# Misawa scaling of the ring energy with spin and valley degeneracy

## Problem

An electron gas at zero temperature has $g$ equally populated components, each labelled by a spin state and a valley. Its correlation energy per electron in the random-phase approximation (RPA) is called the ring energy and is written $\varepsilon_{\mathrm{RPA}}(r_s,g)$.

**(a)** Express the ring energy through the density response of the noninteracting gas.

**(b)** Calculate that response in three dimensions.

**(c)** Relate the ring energy for $g$ components to that for two components, and apply the relation to the fully spin-polarised gas.

**(d)** Find the logarithmic and constant terms of the ring energy at high density for any $g$.

**(e)** Derive the scaling relation in two dimensions.

**(f)** Evaluate the ring energy for a model of n-germanium with $g=8$.

## Premises and conventions

**P1.** $N$ electrons occupy a volume $\Omega$ (an area in two dimensions) at density $n=N/\Omega$, and the thermodynamic limit is taken. A rigid uniform background neutralises the charge and cancels the $\mathbf q=0$ component of the interaction.

**P2.** Every component has the same isotropic parabolic dispersion $\hbar^2k^2/2m$, with $\mathbf k$ measured from the bottom of its valley, and holds the density $n/g$.

**P3.** Two electrons interact through $e^2/r$, where $e^2=q_e^2/(4\pi\epsilon_0\kappa)$, $q_e$ is the elementary charge and $\kappa$ is a constant background permittivity. The interaction is the same for all pairs of components and leaves the component of each electron unchanged. In dimension $d$ its Fourier transform is

$$v(q)=\frac{4\pi e^2}{q^2}\quad(d=3),\qquad v(q)=\frac{2\pi e^2}{q}\quad(d=2).\tag{1}$$

**P4.** When the interaction is multiplied by a factor $s$ that rises from 0 to 1, the ground state at the given populations develops continuously from the filled Fermi sea and stays nondegenerate, homogeneous and isotropic.

**P5.** The RPA is adopted: the electrons respond as free particles to the sum of the external potential and the Hartree potential of the induced density.

The units of length and energy are the effective Bohr radius and the effective hartree (twice the effective rydberg),

$$a_*=\frac{\hbar^2}{me^2},\qquad E_*=\frac{e^2}{a_*}=\frac{\hbar^2}{ma_*^2}.\tag{2}$$

The density parameter $r_s$ is defined by the **total** density of all components:

$$\frac1n=\frac{4\pi}{3}(r_sa_*)^3\quad(d=3),\qquad \frac1n=\pi(r_sa_*)^2\quad(d=2).\tag{3}$$

The response function $\chi$ is defined by $\delta n=\chi\varphi$, where $\varphi$ is an external potential energy and $\delta n$ is the induced change of the total density.

## Solution

### (a) The ring energy as an integral over the free response

**Step 1. Integration over the coupling.** Write the Hamiltonian as $H_s=T+sW$, with $T$ the kinetic energy and

$$W=\frac{1}{2\Omega}\sum_{\mathbf q\ne0}v(q)\left(\rho_{\mathbf q}^\dagger\rho_{\mathbf q}-N\right),\qquad \rho_{\mathbf q}=\sum_{j=1}^N\exp(i\mathbf q\cdot\mathbf r_j).$$

The subtracted $N$ removes the interaction of each electron with itself. By P3, the sum in $\rho_{\mathbf q}$ runs over the electrons of all components with equal weight.

By P4 the Hellmann–Feynman theorem applies to the ground-state energy and gives $dE/ds=\langle W\rangle_s$. The correlation energy is defined as what remains of $E(1)$ after the free kinetic energy $E(0)$ and the exchange energy $\langle W\rangle_0$ have been subtracted. Per electron it is

$$\varepsilon_c=\frac{1}{2N\Omega}\sum_{\mathbf q\ne0}v(q)\int_0^1ds\left[\langle\rho_{\mathbf q}^\dagger\rho_{\mathbf q}\rangle_s-\langle\rho_{\mathbf q}^\dagger\rho_{\mathbf q}\rangle_0\right].\tag{4}$$

**Step 2. Fluctuations from the response.** Let $|\nu\rangle$ be the excited states of $H_s$ and $E_\nu>0$ their excitation energies. First-order perturbation theory gives the response at imaginary frequency $i\omega$ as

$$\chi_s(q,i\omega)=-\frac1\Omega\sum_\nu|\langle\nu|\rho_{\mathbf q}|0\rangle|^2\,\frac{2E_\nu}{E_\nu^2+\hbar^2\omega^2},\tag{5}$$

where isotropy has been used to combine the terms of $\mathbf q$ and $-\mathbf q$. The integral of the last fraction over $0<\omega<\infty$ equals $\pi/\hbar$, whatever the value of $E_\nu$. Homogeneity gives $\langle0|\rho_{\mathbf q}|0\rangle=0$ for $\mathbf q\ne0$, so the completeness of the states yields

$$\langle\rho_{\mathbf q}^\dagger\rho_{\mathbf q}\rangle_s=-\frac{\hbar\Omega}{\pi}\int_0^\infty\chi_s(q,i\omega)\,d\omega.\tag{6}$$

**Step 3. The RPA.** Premise P5 states that $\delta n=\chi_0(\varphi+sv\,\delta n)$, with $\chi_0$ the response of the noninteracting gas. Solving for $\delta n$ gives

$$\chi_s=\frac{\chi_0}{1+sQ},\qquad Q(q,\omega)=-v(q)\chi_0(q,i\omega).\tag{7}$$

Equation (5) shows that $Q\ge0$, so the denominator does not vanish. The coupling integral is

$$-\int_0^1v\,(\chi_s-\chi_0)\,ds=\int_0^1\left[\frac{Q}{1+sQ}-Q\right]ds=\ln(1+Q)-Q\equiv L(Q).$$

Insert Eq. (6) in Eq. (4) and replace the sum over $\mathbf q$ by $\Omega\int d^dq/(2\pi)^d$. The result is

$$\boxed{\varepsilon_{\mathrm{RPA}}=\frac{\hbar}{2\pi n}\int\frac{d^dq}{(2\pi)^d}\int_0^\infty d\omega\;L\big(Q(q,\omega)\big).}\tag{8}$$

For $Q<1$ the function $L$ has the series $-Q^2/2+Q^3/3-\dots$. Its term of order $p$ is a closed ring of $p$ free responses joined by $p$ interactions, and Eq. (8) is the sum of these rings.

Combining the two terms of the coupling integral gives a second form of $L$ and two bounds:

$$L(Q)=-Q^2\int_0^1\frac{s\,ds}{1+sQ},\qquad 0\le-L(Q)\le\min\left(Q,\tfrac12Q^2\right).\tag{9}$$

### (b) The free response in three dimensions

**Step 4. The Fermi wave number.** Each component fills a sphere of radius $k_F$, so that $n=gk_F^3/6\pi^2$. With Eq. (3),

$$k_Fa_*=\left(\frac2g\right)^{1/3}\frac{1}{\alpha r_s},\qquad\alpha=\left(\frac{4}{9\pi}\right)^{1/3}.\tag{10}$$

**Step 5. The sum over excitations.** In the free gas, $\rho_{\mathbf q}$ moves one electron from an occupied state $\mathbf k$ to an empty state $\mathbf k+\mathbf q$ of the same component. The matrix element has modulus 1, and the excitation energy is

$$\Delta=\frac{\hbar^2}{2m}\left(q^2+2\mathbf k\cdot\mathbf q\right).$$

The condition that $\mathbf k+\mathbf q$ be empty can be dropped. To see this, consider the set of $\mathbf k$ for which both $\mathbf k$ and $\mathbf k+\mathbf q$ are occupied. The substitution $\mathbf k\to-\mathbf k-\mathbf q$ maps this set onto itself and reverses the sign of $\Delta$. The summand of Eq. (5) is odd in $\Delta$, so the set contributes zero. The $g$ components give equal terms by P2, and therefore

$$\chi_0(q,i\omega)=-2g\int_{k<k_F}\frac{d^dk}{(2\pi)^d}\,\frac{\Delta}{\Delta^2+\hbar^2\omega^2}.\tag{11}$$

**Step 6. Reduced variables.** With $v_F=\hbar k_F/m$, define

$$z=\frac{q}{2k_F},\qquad u=\frac{\omega}{qv_F},\qquad t=\frac{\mathbf k\cdot\mathbf q}{k_Fq}.\tag{12}$$

Then $\Delta=\hbar qv_F(z+t)$ and $\hbar qv_F=2z\hbar^2k_F^2/m$. The slice of the Fermi sphere between $t$ and $t+dt$ has the volume $\pi k_F^3(1-t^2)\,dt$. Equation (11) becomes

$$\chi_0=-\frac{gmk_F}{2\pi^2\hbar^2}\,f(z,u),\qquad f(z,u)=\frac{1}{4z}\int_{-1}^{1}\frac{(1-t^2)(z+t)}{(z+t)^2+u^2}\,dt.\tag{13}$$

The function $f$ contains neither $g$ nor $r_s$. To evaluate it, put $y=z+t$ and divide the polynomials:

$$\frac{[1-(y-z)^2]\,y}{y^2+u^2}=2z-y+\frac{(1-z^2+u^2)\,y}{y^2+u^2}-\frac{2zu^2}{y^2+u^2}.$$

Integration from $y=z-1$ to $y=z+1$ gives the Lindhard function at imaginary frequency,

$$f=\frac12+\frac{1-z^2+u^2}{8z}\ln\frac{(z+1)^2+u^2}{(z-1)^2+u^2}-\frac u2\left[\arctan\frac{1+z}{u}+\arctan\frac{1-z}{u}\right].\tag{14}$$

**Step 7. Bounds and the long-wavelength limit.** Integrate Eq. (13) by parts and combine the contributions of $t$ and $-t$:

$$f=\frac{1}{4z}\int_0^1t\,\ln\left[1+\frac{4zt}{(z-t)^2+u^2}\right]dt.\tag{15}$$

Thus $f$ is positive and decreases with $u$. By Eq. (14), $f(z,0)$ is continuous and tends to 1 as $z\to0$ and to 0 as $z\to\infty$, so it has a finite upper bound $M$. Applying $\ln(1+x)\le x$ to Eq. (15) then gives

$$f\le B(u)\equiv\min\left(M,\frac{1}{3u^2}\right),\qquad f\le\frac{1}{3[(z-1)^2+u^2]}\quad(z>1).\tag{16}$$

Both $B$ and $B^2$ are integrable over $0<u<\infty$. For $z\to0$, Eq. (15) tends to

$$R(u)=\int_0^1\frac{t^2\,dt}{t^2+u^2}=1-u\arctan\frac1u.\tag{17}$$

### (c) The scaling relation in three dimensions

**Step 8. The coupling parameter.** Multiply Eq. (13) by $-v(q)=-\pi e^2/(k_F^2z^2)$ and use Eq. (2):

$$Q=\lambda\,\frac{f(z,u)}{z^2},\qquad\lambda=\frac{g}{2\pi k_Fa_*}=\frac{\alpha}{\pi}\left(\frac g2\right)^{4/3}r_s.\tag{18}$$

The last form follows from Eq. (10). In the power $g^{4/3}$, one factor $g$ counts the components that respond, and a factor $g^{1/3}$ comes from the shrinking of each Fermi sphere at fixed total density.

**Step 9. The measure.** In the variables of Eq. (12), with the frequency integral done at fixed $q$,

$$\frac{d^3q}{(2\pi)^3}\to\frac{4k_F^3}{\pi^2}z^2\,dz,\qquad d\omega=\frac{2\hbar k_F^2}{m}z\,du,\qquad\frac1n=\frac{6\pi^2}{gk_F^3}.$$

Multiplying these factors with the $\hbar/2\pi$ of Eq. (8) gives

$$\varepsilon_{\mathrm{RPA}}=\frac{24}{\pi g}\,\frac{\hbar^2k_F^2}{m}\int_0^\infty dz\int_0^\infty du\;z^3L\!\left(\frac{\lambda f}{z^2}\right).\tag{19}$$

By Eqs. (2) and (18), $\hbar^2k_F^2/m=(k_Fa_*)^2E_*=g^2E_*/(4\pi^2\lambda^2)$. Hence

$$\varepsilon_{\mathrm{RPA}}(r_s,g)=g\,F_3(\lambda)\,E_*,\qquad F_3(\lambda)=\frac{6}{\pi^3\lambda^2}\int_0^\infty dz\int_0^\infty du\;z^3L\!\left(\frac{\lambda f}{z^2}\right).\tag{20}$$

**Step 10. Convergence.** For $z\le2$, Eqs. (9) and (16) bound the magnitude of the integrand by $\lambda zB(u)$, which is integrable. For $z>2$ they bound it by $\lambda^2f^2/2z$, and

$$\int_0^\infty f^2\,du\le\frac{\pi}{36(z-1)^3}.$$

The remaining integrand in $z$ therefore falls at least as fast as $z^{-4}$. So $F_3(\lambda)$ is finite for every $\lambda>0$, and no cutoff enters that could carry a further dependence on $g$.

**Step 11. Comparison of two gases.** In Eq. (20), $g$ appears as a prefactor and inside $\lambda$. A two-component gas with density parameter $r_s'$ has $\lambda=\alpha r_s'/\pi$. By Eq. (18) it shares its value of $\lambda$ with the $g$-component gas if

$$r_s'=\left(\frac g2\right)^{4/3}r_s.$$

The two ring energies are then $gF_3E_*$ and $2F_3E_*$ with the same $F_3$. Their ratio gives the Misawa scaling relation,

$$\boxed{\varepsilon_{\mathrm{RPA}}(r_s,g)=\frac g2\;\varepsilon_{\mathrm{RPA}}\!\left(\left(\frac g2\right)^{4/3}r_s,\;2\right)\qquad(d=3).}\tag{21}$$

No expansion in $r_s$ has been made, so Eq. (21) holds for the ring energy at every $r_s>0$ under P1–P5.

The prefactor can also be read from Eq. (19). At equal $\lambda$, the Fermi wave number of the $g$-component gas is $g/2$ times that of the two-component gas. The energy $\hbar^2k_F^2/m$ supplies $(g/2)^2$, the explicit $1/g$ supplies $2/g$, and their product is $g/2$.

An inequality follows from inserting the first part of Eq. (9) in Eq. (20):

$$F_3(\lambda)=-\frac{6}{\pi^3}\int_0^\infty dz\int_0^\infty du\,\frac{f^2}{z}\int_0^1\frac{s\,ds}{1+s\lambda f/z^2}.$$

This is negative, and its magnitude decreases as $\lambda$ grows. At fixed $r_s$, $\lambda$ grows with $g$, so

$$|\varepsilon_{\mathrm{RPA}}(r_s,g)|<\frac g2\,|\varepsilon_{\mathrm{RPA}}(r_s,2)|\qquad(g>2).\tag{22}$$

**Step 12. Full spin polarisation.** For a single valley, define the polarisation $\zeta=(n_\uparrow-n_\downarrow)/n$. The unpolarised gas, $\zeta=0$, has $g=2$. At $\zeta=1$ the empty spin component contributes nothing to Eq. (11), and by P3 the interaction cannot transfer electrons into it. The fully polarised gas is therefore the case $g=1$, and Eq. (21) gives

$$\boxed{\varepsilon_{\mathrm{RPA}}(r_s,\zeta=1)=\frac12\,\varepsilon_{\mathrm{RPA}}\!\left(\frac{r_s}{2^{4/3}},\;\zeta=0\right).}\tag{23}$$

### (d) The high-density limit

**Step 13. Separation of the singular part.** Replacing $L(Q)$ by $-Q^2/2$ in Eq. (20) would give an integrand proportional to $R^2/z$ at small $z$, whose integral diverges logarithmically. The small-$z$ region must therefore be integrated with the full function $L$. Write $F_3=F_a+F_b$, where

$$F_a=\frac{6}{\pi^3\lambda^2}\int_0^\infty du\int_0^1dz\;z^3L\!\left(\frac{b}{z^2}\right),\qquad b=\lambda R(u),$$

and $F_b$ is the remainder. Since $L'(Q)=-Q/(1+Q)$, integration by parts gives

$$\int_0^1z^3L\!\left(\frac b{z^2}\right)dz=\frac{L(b)}{4}-\frac{b^2}{2}\int_0^1\frac{z\,dz}{z^2+b}=\frac14\left[L(b)-b^2\ln\left(1+\frac1b\right)\right].$$

The last bracket equals $b^2(\ln b-\tfrac12)+\delta$, with

$$\delta=\left[L(b)+\tfrac12b^2\right]-b^2\ln(1+b).$$

The first part of $\delta$ lies between 0 and $b^3/3$, and the second between $-b^3$ and 0, so $|\delta|\le b^3$. Because $R^3$ is integrable,

$$F_a=\frac{3}{2\pi^3}\int_0^\infty R^2\left(\ln\lambda+\ln R-\frac12\right)du+O(\lambda).\tag{24}$$

**Step 14. The remainder.** From $|L'(Q)|\le Q$ it follows that $|L(Q_1)-L(Q_2)|\le\tfrac12|Q_1^2-Q_2^2|$. The integrand of $F_b$ is therefore bounded, for all $\lambda$, by a constant times

$$\frac{|f^2-R^2\,\theta(1-z)|}{z},$$

where $\theta$ is the unit step function.

This bound is integrable. The function $f$ is even in $z$, and for $z\le\tfrac12$ its second derivative in $z$ is bounded uniformly in $u$, by Eq. (14) for $u\le1$ and by Eq. (15) for $u\ge1$. In that region $|f-R|$ is at most a constant times $z^2$, while $f+R\le2B$. For $z>\tfrac12$, Eq. (16) ensures convergence. The dominated convergence theorem then allows the limit $\lambda\to0$ to be taken under the integral:

$$F_b\to-\frac{3}{\pi^3}\int_0^\infty du\int_0^\infty\frac{f^2-R^2\,\theta(1-z)}{z}\,dz.\tag{25}$$

This limit is a finite number, so the whole logarithm comes from Eq. (24).

**Step 15. The coefficient of the logarithm.** Use the integral form of $R$ in Eq. (17) twice, together with

$$\int_0^\infty\frac{du}{(t^2+u^2)(t'^2+u^2)}=\frac{\pi}{2tt'(t+t')}.$$

The resulting integrand is symmetric in $t$ and $t'$. Take twice the region $t'<t$ and put $t'=xt$:

$$\int_0^\infty R^2du=\frac\pi2\int_0^1\!\!\int_0^1\frac{tt'}{t+t'}\,dt\,dt'=\pi\int_0^1t^2dt\int_0^1\frac{x\,dx}{1+x}=\frac\pi3(1-\ln2).$$

Equations (24) and (25) now give, for $\lambda\to0$,

$$F_3(\lambda)=\frac{c_0}{2}\ln\lambda+C+o(1),\qquad c_0=\frac{1-\ln2}{\pi^2},\tag{26}$$

$$C=\frac{3}{2\pi^3}\int_0^\infty R^2\left(\ln R-\frac12\right)du-\frac{3}{\pi^3}\int_0^\infty du\int_0^\infty\frac{f^2-R^2\,\theta(1-z)}{z}\,dz.$$

Here $c_0$ = 0.03109, and numerical integration with Eqs. (14) and (17) gives $C$ = −0.0076.

**Step 16. The result for any degeneracy.** Insert $\lambda$ from Eq. (18) in Eq. (26), multiply by $g$, and define $c_1=2C+c_0\ln(\alpha/\pi)$:

$$\boxed{\frac{\varepsilon_{\mathrm{RPA}}(r_s,g)}{E_*}=\frac g2\left[c_0\ln r_s+\frac43c_0\ln\frac g2+c_1\right]+o(1).}\tag{27}$$

The coefficient of $\ln r_s$ is proportional to $g$. The rescaling of $r_s$ leaves this coefficient unchanged and shifts the constant. In units of $E_*$ the values are:

| Gas | Coefficient of $\ln r_s$ | Constant term |
|---|---|---|
| $g=1$, fully polarised | 0.01555 | −0.0499 |
| $g=2$, unpolarised | 0.03109 | −0.0711 |
| $g=8$ | 0.1244 | −0.0545 |

The ferromagnetic logarithm is thus 0.01555 $\ln r_s$ in effective hartrees, half that of the unpolarised gas.

The limit in Eq. (27) is $\lambda\to0$ at fixed $g$. Since $\lambda\propto g^{4/3}n^{-1/3}$, a gas of $g$ components reaches a given $\lambda$ at a density $(g/2)^4$ times that of the two-component gas with the same $m$ and $\kappa$.

### (e) Two dimensions

**Step 17. The free response.** Equations (8) and (11) were derived for either dimension. Each component now fills a disc, so $n=gk_F^2/4\pi$, and Eq. (3) gives

$$k_Fa_*=\frac{2}{\sqrt g\;r_s}.$$

The strip of the disc between $t$ and $t+dt$ has the area $2k_F^2\sqrt{1-t^2}\,dt$. With the variables of Eq. (12), Eq. (11) becomes

$$\chi_0=-\frac{gm}{2\pi\hbar^2}\,f_2(z,u),\qquad f_2=\frac{1}{\pi z}\int_{-1}^1\frac{\sqrt{1-t^2}\,(z+t)}{(z+t)^2+u^2}\,dt.\tag{28}$$

Multiplication by $-v(q)=-\pi e^2/(k_Fz)$ gives

$$Q=\lambda_2\frac{f_2}{z},\qquad\lambda_2=\frac{g}{2k_Fa_*}=\frac{1}{\sqrt2}\left(\frac g2\right)^{3/2}r_s.\tag{29}$$

**Step 18. The energy.** The factors in Eq. (8) are now

$$\frac{d^2q}{(2\pi)^2}\to\frac{2k_F^2}{\pi}z\,dz,\qquad d\omega=\frac{2\hbar k_F^2}{m}z\,du,\qquad\frac1n=\frac{4\pi}{gk_F^2}.$$

Together with $\hbar/2\pi$ they give the prefactor $(8/\pi g)\,\hbar^2k_F^2/m$. By Eq. (29), $\hbar^2k_F^2/m=g^2E_*/(4\lambda_2^2)$, so

$$\varepsilon_{\mathrm{RPA}}=g\,F_2(\lambda_2)\,E_*,\qquad F_2(\lambda_2)=\frac{2}{\pi\lambda_2^2}\int_0^\infty dz\int_0^\infty du\;z^2L\!\left(\frac{\lambda_2f_2}{z}\right).\tag{30}$$

To establish convergence, integrate Eq. (28) over $u$:

$$\int_0^\infty f_2\,du=\frac{1}{2z}\int_{-1}^1\sqrt{1-t^2}\;\mathrm{sgn}(z+t)\,dt\le1.$$

With $|L|\le Q$, this makes the region $z\le2$ finite. For $z>2$, Eq. (28) gives $f_2\le1/[2z(z-1)]$. With $|L|\le Q^2/2$, the integrand left after the $u$ integration then falls at least as fast as $z^{-2}$, so this region is finite too.

**Step 19. Comparison of two gases.** By Eq. (29), a two-component gas has the same $\lambda_2$ when its density parameter is $(g/2)^{3/2}r_s$. Equation (30) then gives

$$\boxed{\varepsilon_{\mathrm{RPA}}(r_s,g)=\frac g2\;\varepsilon_{\mathrm{RPA}}\!\left(\left(\frac g2\right)^{3/2}r_s,\;2\right)\qquad(d=2).}\tag{31}$$

Setting $g=1$ gives $\varepsilon_{\mathrm{RPA}}(r_s,\zeta=1)=\tfrac12\varepsilon_{\mathrm{RPA}}(r_s/2^{3/2},\zeta=0)$. In both dimensions the coupling parameter is proportional to $g/(k_Fa_*)$, and $k_Fa_*\propto g^{-1/d}/r_s$. The exponent is therefore $1+1/d$, which is $4/3$ for $d=3$ and $3/2$ for $d=2$.

### (f) Numerical illustration: a model of n-germanium

**Data.** The given degeneracy $g=8$ stands for two spin states in each of four valleys, and the given electron density is $n$ = 10²⁰ cm⁻³. For $\kappa$ take the static dielectric constant of germanium, 16.2 (compiled value at 300 K, Ioffe Institute). The model has an assumed isotropic mass $m$ of 0.2 times the free-electron mass. The donors form the uniform background of P1, and the electrons are at zero temperature. The results below are those of this model.

**Scales.** Equation (2) gives $a_*$ = 4.29 nm and $E_*$ = 20.7 meV. Equations (3) and (10) give $r_s$ = 0.312 and $k_F$ = 0.905 nm⁻¹.

**Equivalent two-component gas.** With $g/2=4$, the density parameter is multiplied by $4^{4/3}$ = 6.35, so that $r_s'$ = 1.98. Both gases have $\lambda$ = 0.328. Numerical integration of Eq. (20) with the function $f$ of Eq. (14) gives $F_3$ = −0.0310, and hence $\varepsilon_{\mathrm{RPA}}(r_s',2)$ = −0.0620 $E_*$.

**Ring energy.** Equation (21) multiplies this value by 4:

$\varepsilon_{\mathrm{RPA}}(r_s,8)=4\,\varepsilon_{\mathrm{RPA}}(r_s',2)$ = −0.248 $E_*$ = **−5.15 meV per electron.**

Direct integration of Eq. (8) over $q$ and $\omega$ with $g=8$ reproduces this value to within one part in a thousand.

**Comparison with the high-density form.** The two terms of Eq. (27) give −4.14 meV, which is 80 percent of the full ring energy. They are here evaluated at the $\lambda$ of a two-component gas whose $r_s'$ exceeds 1, although $r_s$ itself is below 1.

**Comparison with two components at the same density.** A gas with $g=2$ and the same $n$, $m$ and $\kappa$ has $\lambda$ = 0.0517, and Eq. (20) gives it a ring energy of −2.29 meV per electron. Raising $g$ from 2 to 8 at this density multiplies the ring energy by 2.24, which is less than the bound of 4 set by Eq. (22).

The comparison of two gases in Step 11 means that a change of $g$ only shifts $\varepsilon_{\mathrm{RPA}}/(gE_*)$ along a logarithmic $r_s$ axis, as the parallel lines of the high-density form, Eq. (27), show for $g=1$, 2 and 8. The points are full ring energies: the germanium model at $r_s$ = 0.312 and the two-component gas at $r_s'$ = 1.98 share the value $F_3$ = −0.0310 and lie equally far below their lines. The two-component gas at $r_s$ = 0.312 has the smaller coupling $\lambda$ = 0.0517 and lies much closer to its line.

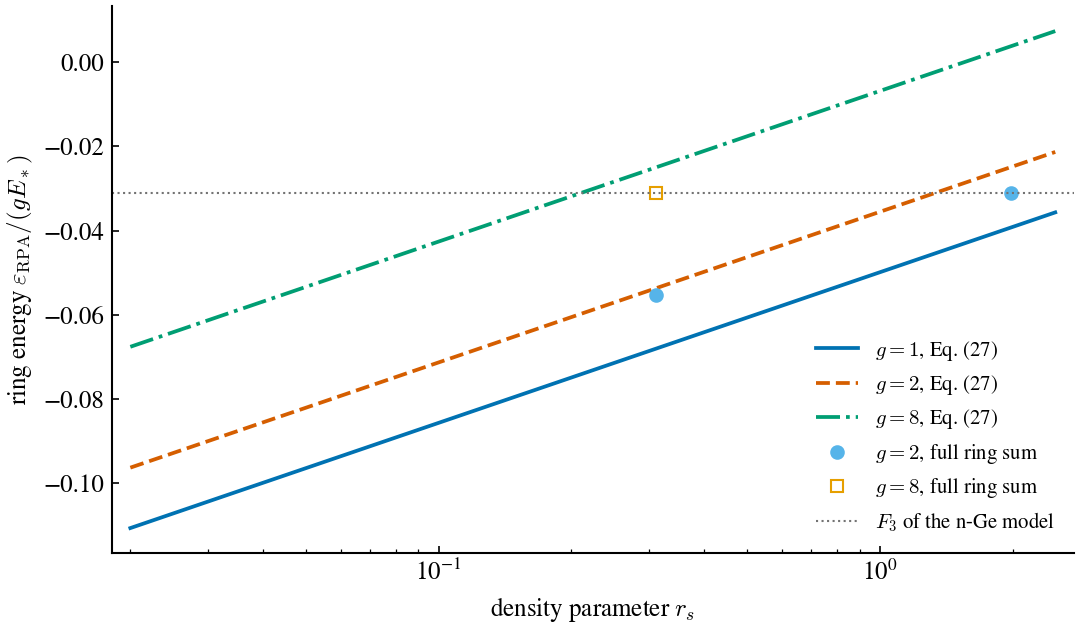

